# Bifluoride in a charged silica slit

## From the bath to the wall

A bifluoride ion, HF₂⁻, wanders from a dilute etching bath into a water-filled slit between negatively charged silica walls. Its equilibrium concentration, relative to the bath, records the electrical energy it must pay:

$$\frac{c}{c_{\rm bath}}=e^{-\Delta E/kT}$$

The payment has two parts: entering the slit at its midplane, then crossing to a wall. On the teal arch in panel (a), the summit is near 0.73 and the ends near 0.41. Entry therefore costs $\ln(1/0.73)\approx0.3\,kT$, and the crossing $\ln(0.73/0.41)\approx0.6\,kT$.

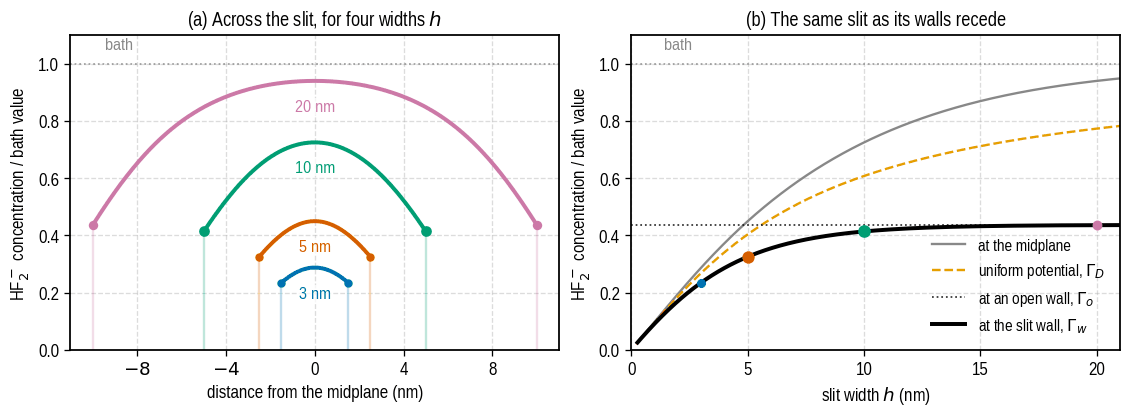

The blue arch reverses the shares. Its summit already lies so low that entry costs more than $1\,kT$, while its flat shape leaves only about $0.2\,kT$ for the crossing. The positive ions that screen each wall form a cloud about 3 nm thick (the Debye length). In the narrowest slit the two clouds overlap throughout, and even the midplane is strongly repulsive.

## As etching widens the slit

At the wall the ion can react and help to dissolve silica. If each wall recedes by 1 nm, the slit passes from the blue to the orange marker in panel (b), and bifluoride at the wall rises by a factor of about 1.4. A further 2.5 nm from each wall, to the teal marker, adds only about a quarter.

Beyond that, the grey curve keeps climbing towards the bath value, while the black one is nearly flat. Widening still fills the middle of the slit, but the wall gains almost nothing: its ceiling is the dotted line, set by the repulsion of a single open wall. If this reaction path is first order in bifluoride at the wall, its rate follows the black curve.

The curves come from a mean-field (Poisson–Boltzmann) model with point ions, bulk water permittivity and fixed wall charge. Real silica can lose some of its charge in a narrow slit, which weakens the exclusion. Neutral HF also etches, by a separate path.